# Latching-window probability of a logic transient

## Setting, conventions, result

A logic transient reaches the data input of an edge-triggered flip-flop. Find the probability that it is stored.

**Clock.** Sampling edges at $nT$, $n$ integer, $T$ the clock period.

**Window.** Setup time $t_s$, hold time $t_h$. Window $n$ is the closed interval from $a_n$ to $a_n+h$, with

$$a_n=nT-t_s,\qquad h=t_s+t_h>0 .$$

**Pulse.** Leading edge at $t$, trailing edge at $t+w$. Full swing: the input has the wrong logic value throughout $[t,t+w]$ and the right value outside it. The width $w$ is taken at the flip-flop input.

**Arrival.** $t$ is uniform over one clock period, $[t_0,t_0+T)$, with any $t_0$.

**Capture rule.** An edge captures the pulse if and only if the pulse covers that edge's whole window. The pulse is *latched* if at least one edge captures it.

**Result.**

$$P=\begin{cases}0, & w\le h\\[2pt] \dfrac{w-h}{T}, & h<w<T+h\\[6pt] 1, & w\ge T+h\end{cases}\tag{1}$$

**Capture rule as an inequality.** Covering window $n$ requires $t\le a_n$ and $a_n+h\le t+w$. With the *margin* $L=w-h$ this is

$$0\le a_n-t\le L .\tag{2}$$

Both routes start from (2). Route 1 follows the time to the next window. Route 2 counts the covered windows and never asks which one comes next.

**Numbers used throughout.** Pulse width 400 ps, clock 3 GHz, so $T$ = 333 ps. The flip-flop is a model: assumed setup time 30 ps and assumed hold time 20 ps. Hence $h$ = 50 ps and $L$ = 350 ps.

## Route 1: waiting time to the next window

**Step 1. Define the waiting time.** Let $D$ be the time from the leading edge to the next window opening, counting an opening at $t$ itself as next:

$$D=\min\{a_n-t:\ a_n\ge t\}=(a_0-t)-T\left\lfloor\frac{a_0-t}{T}\right\rfloor .$$

The second form is the remainder of $a_0-t$ on division by $T$, so $0\le D<T$.

**Step 2. The next window decides.** Claim: the pulse is latched if and only if $D\le L$.

- If $D\le L$, the next opening satisfies (2), and its window is covered.
- If some window $n$ is covered, then $0\le a_n-t\le L$. Since $D$ is the smallest nonnegative value of $a_n-t$, also $D\le L$.

Later windows therefore add no new latched arrivals. They can add further captures of a pulse that is already latched.

**Step 3. Distribution of $D$.** The interval $[t_0,t_0+T)$ contains one opening; call it $a_k$. Split the arrivals there.

- For $t_0\le t\le a_k$: $D=a_k-t$. As $t$ rises, $D$ falls from $a_k-t_0$ to $0$.
- For $a_k<t<t_0+T$: $D=a_k+T-t$. As $t$ rises, $D$ falls from just below $T$ to just above $a_k-t_0$.

The two ranges of $D$ join without overlap and fill $[0,T)$. On both pieces $|dD/dt|=1$, so lengths are preserved. A uniform $t$ thus gives a uniform $D$:

$$F_D(x)=\Pr(D\le x)=\begin{cases}0,&x<0\\ x/T,&0\le x<T\\ 1,&x\ge T\end{cases}\tag{3}$$

The start $t_0$ has dropped out, and so has the division of $h$ into setup and hold.

**Step 4. Insert the margin.** By Step 2, $P=F_D(L)=F_D(w-h)$.

- $w<h$: $L<0$, so $P=0$. At $w=h$, (3) gives $0/T=0$.
- $h<w<T+h$: $0<L<T$, so $P=(w-h)/T$.
- $w\ge T+h$: $L\ge T$, so $P=1$.

This is (1). $\blacksquare$

**In the setting.** The longest wait is below $T$ = 333 ps. The margin is 350 ps, larger by 16.7 ps. Every arrival finds a window it can cover: $P=1$.

**Where certainty ends.** At this $w$ and $T$, $P=1$ requires $h\le w-T$ = 66.7 ps. Take a second model flip-flop with assumed setup time 60 ps and assumed hold time 40 ps. Its window is 100 ps and its margin 300 ps, which is less than $T$. The middle line of (1) gives $P$ = 0.900.

## Route 2: mean number of covered windows

**Step 1. Define the count.** Let $\chi(x)=1$ for $0\le x\le L$ and $\chi(x)=0$ otherwise. By (2) the number of edges that capture the pulse is

$$N(t)=\sum_{n}\chi(a_n-t),\qquad P=\Pr(N\ge1).$$

For $L<0$ no $x$ satisfies the condition, so $N=0$ and $P=0$. From here on $L\ge0$.

**Step 2. Mean by unfolding.** Average over one period:

$$\langle N\rangle=\frac1T\sum_n\int_{t_0}^{t_0+T}\chi(a_0+nT-t)\,dt .$$

A finite number of terms is nonzero, so sum and integral may be exchanged. In term $n$ substitute $x=a_0+nT-t$:

$$\langle N\rangle=\frac1T\sum_n\int_{a_0-t_0+(n-1)T}^{a_0-t_0+nT}\chi(x)\,dx .$$

The upper limit of term $n$ is the lower limit of term $n+1$. The ranges tile the whole line:

$$\langle N\rangle=\frac1T\int_{-\infty}^{\infty}\chi(x)\,dx=\frac LT .\tag{4}$$

This holds for every $L\ge0$, including $L>T$. The mean can exceed 1; a probability cannot. One more fact about $N$ is needed.

**Step 3. Two neighbouring integers.** $N$ is the number of openings in the closed interval $[t,t+L]$. Openings are $T$ apart.

- If $N\ge1$, the first and last opening inside are $(N-1)T$ apart and fit in the interval: $(N-1)T\le L$. For $N=0$ this inequality holds trivially.
- The last opening before $t$ and the first after $t+L$ are $(N+1)T$ apart and enclose the interval: $(N+1)T>L$.

Together

$$\frac LT-1<N\le\frac LT+1 .$$

Write $L/T=m+\theta$ with $m$ a nonnegative integer and $0\le\theta<1$. The left inequality gives $N>m-1+\theta\ge m-1$, so $N\ge m$. The right one gives $N\le m+1+\theta<m+2$, so $N\le m+1$. Hence $N$ is $m$ or $m+1$.

**Step 4. The mean fixes the distribution.** Let $p=\Pr(N=m+1)$. Then

$$\langle N\rangle=m(1-p)+(m+1)p=m+p .$$

Comparison with (4) gives $p=\theta$:

$$\Pr(N=m+1)=\theta,\qquad \Pr(N=m)=1-\theta .\tag{5}$$

**Step 5. Read off $P$.**

- $0\le L<T$: $m=0$ and $N$ is 0 or 1. Then $P=\theta=L/T=(w-h)/T$, which is zero at $w=h$.
- $L\ge T$: $m\ge1$, so $N\ge1$ for every arrival and $P=1$.

With $P=0$ for $L<0$ this is (1). $\blacksquare$

**Extra yield: repeated capture.** From (5), for $L\ge0$ and integer $k\ge1$,

$$\Pr(N\ge k)=\min\!\left[1,\ \max\!\left(0,\ \frac{w-h}{T}-k+1\right)\right].\tag{6}$$

Check by cases: for $k\le m$ the bracketed term is at least 1; for $k=m+1$ it equals $\theta$; for $k\ge m+2$ it is negative. These give 1, $\theta$ and 0, as (5) demands. The case $k=1$ is (1).

Pulse width $w$ is varied in the plot, with the clock held at 3 GHz and the window of the first flip-flop at $h$ = 50 ps. The latching probability $P$ is zero up to $w=h$, then rises linearly and reaches 1 at $w=T+h$ = 383 ps. At that same width the probability of repeated capture starts to rise, with the same slope.

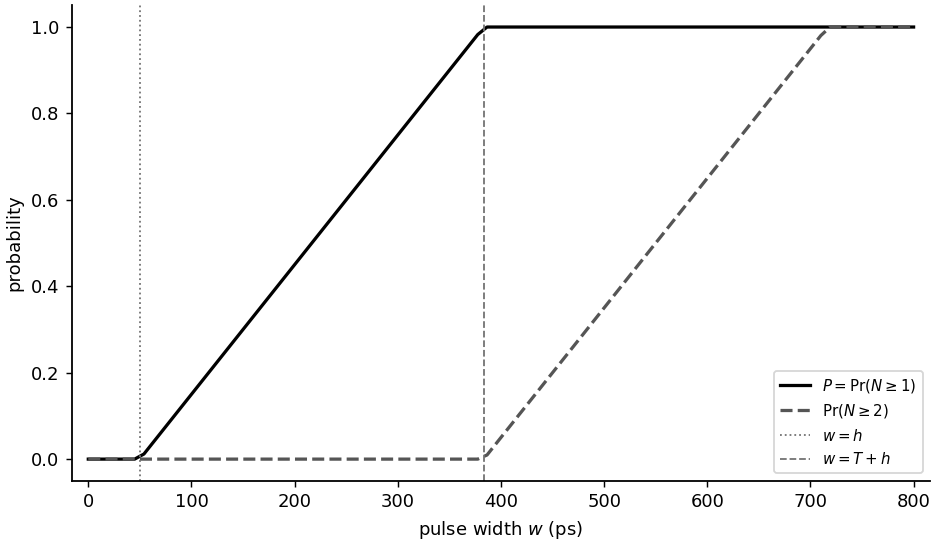

**In the setting.** For the first flip-flop $\langle N\rangle$ = 1.05, so $m=1$ and $\theta$ = 0.05. The pulse is stored at one edge with probability 0.95 and at two successive edges with probability 0.05.

Same pulse and same first flip-flop at other clock frequencies:

| $f$ (GHz) | $T$ (ps) | $\langle N\rangle$ | $P=\Pr(N\ge1)$ | $\Pr(N\ge2)$ |
|---|---|---|---|---|
| 1 | 1000 | 0.35 | 0.35 | 0 |
| 2 | 500 | 0.70 | 0.70 | 0 |
| 3 | 333 | 1.05 | 1.00 | 0.05 |
| 4 | 250 | 1.40 | 1.00 | 0.40 |

$P$ grows in proportion to $f$ up to $f=1/(w-h)$ = 2.86 GHz and equals 1 from there on. The mean count keeps growing.

## What each route assumes

### Shared premises

1. The pulse is rectangular and full swing, with fixed width $w$ at the flip-flop input.
2. Capture means cover of the whole window.
3. All windows have the same length $h$.
4. Openings are equally spaced by $T$.
5. Arrival is uniform over one period.

**Random width.** If $w$ is random and independent of $t$, both routes hold at each fixed $w$. The latching probability is then the average of (1) over $w$.

**Premise 2 relaxed.** Suppose full cover is sufficient for capture and some overlap is necessary, with the outcome between these cases left open. Overlap with window $n$ means $t\le a_n+h$ and $t+w\ge a_n$, or

$$0\le (a_n+h)-t\le w+h .$$

This is (2) with openings shifted by $h$ and margin $w+h$. Either route then gives $\min[1,(w+h)/T]$ for the probability of overlap. The captured arrivals include all full covers and lie within the overlaps, so for $w\ge h$

$$\min\!\left[1,\frac{w-h}{T}\right]\le P\le\min\!\left[1,\frac{w+h}{T}\right].$$

For the first flip-flop at 1 GHz the bounds are 0.35 and 0.45. At 3 GHz both bounds are 1, so $P=1$ for every such rule.

The routes part when premise 5 or premise 4 is dropped.

### Premise 5 dropped: arrival tied to the clock

**Route 1** uses uniformity in Step 3 alone. Steps 1 and 2 concern a single arrival. So $P=F_D(L)$ stands for any arrival distribution, with $F_D$ computed from it.

Example: let $D$ have the density

$$\frac1T\left[1+\varepsilon\cos\frac{2\pi(x-x_0)}{T}\right],\qquad 0\le x<T,\quad |\varepsilon|\le1 .$$

Here $x_0$ sets the phase of the preference. Integrating from 0 to $L$, for $0\le L\le T$,

$$P=\frac LT+\frac{\varepsilon}{2\pi}\left[\sin\frac{2\pi(L-x_0)}{T}+\sin\frac{2\pi x_0}{T}\right]
=\frac LT+\frac{\varepsilon}{\pi}\,\sin\frac{\pi L}{T}\,\cos\frac{\pi(L-2x_0)}{T}.\tag{7}$$

The correction vanishes at $L=0$ and $L=T$. For the second flip-flop and an assumed $\varepsilon$ = 0.2, $P$ lies between 0.880 and 0.920, depending on $x_0$.

**Route 2** uses uniformity in Step 2: the tiles join into one integral because every arrival has the same weight $1/T$. Without it, (4) is lost. Step 3 survives, since it holds for each $t$ separately. Hence $L\ge T$ still gives $P=1$, whatever the arrival distribution.

### Premise 4 dropped: unequal clock periods

Let $M$ successive gaps between openings be $g_1,\dots,g_M$, with sum $MT$, and let this pattern repeat. Arrival is uniform over $MT$, and $L\ge0$.

**Route 1.** Step 2 survives: windows of equal length close in the order in which they open. An arrival falls in gap $i$ with probability $g_i/(MT)$, and there $D$ is uniform on $[0,g_i)$. The latched arrivals in gap $i$ occupy a length $\min(g_i,L)$:

$$P=\frac1{MT}\sum_{i=1}^{M}\min(g_i,L).\tag{8}$$

**Route 2.** The mean survives. The openings form $M$ interleaved sequences, each of period $MT$. By Step 2 each contributes $L/(MT)$, so again $\langle N\rangle=L/T$. Step 3 fails, because it used equal spacing. What remains is a bound: $N\ge1$ whenever the pulse is latched, so $P\le\langle N\rangle=L/T$.

Equation (8) agrees with this bound, since $\min(g_i,L)\le L$. It also gives $P\le1$, since $\min(g_i,L)\le g_i$. Unequal gaps of the same mean therefore cannot raise $P$ above (1).

**Example.** Alternate gaps $T+\delta$ and $T-\delta$, with $T-\delta\le L\le T+\delta$. Then (8) gives

$$P=\frac{L+T-\delta}{2T}.$$

For the first flip-flop and an assumed $\delta$ = 30 ps, the long gap is 363 ps and exceeds the margin. The result is $P$ = 0.98 in place of 1. The mean count is still 1.05. Three captures would need $L\ge2T$, which is not met, so $N\le2$ and

$$\Pr(N=2)=\langle N\rangle-P .$$

This equals 0.07. Now $N$ takes the three values 0, 1 and 2, so the two-integer argument of Route 2 no longer applies. Certainty returns when $L$ reaches the longest gap, $w\ge h+T+\delta$.

### Summary

| Premise | Route 1 | Route 2 |
|---|---|---|
| Uniform arrival | fixes $F_D$ in (3) | gives the mean (4) |
| Equal spacing | fixes $F_D$ in (3) | confines $N$ to $m$, $m+1$ |
| Equal window length | next window decides | one $\chi$ for all windows |
| Without uniform arrival | $P=F_D(L)$ | $P=1$ for $L\ge T$ |
| Without equal spacing | $P$ from (8) | $P\le L/T$ |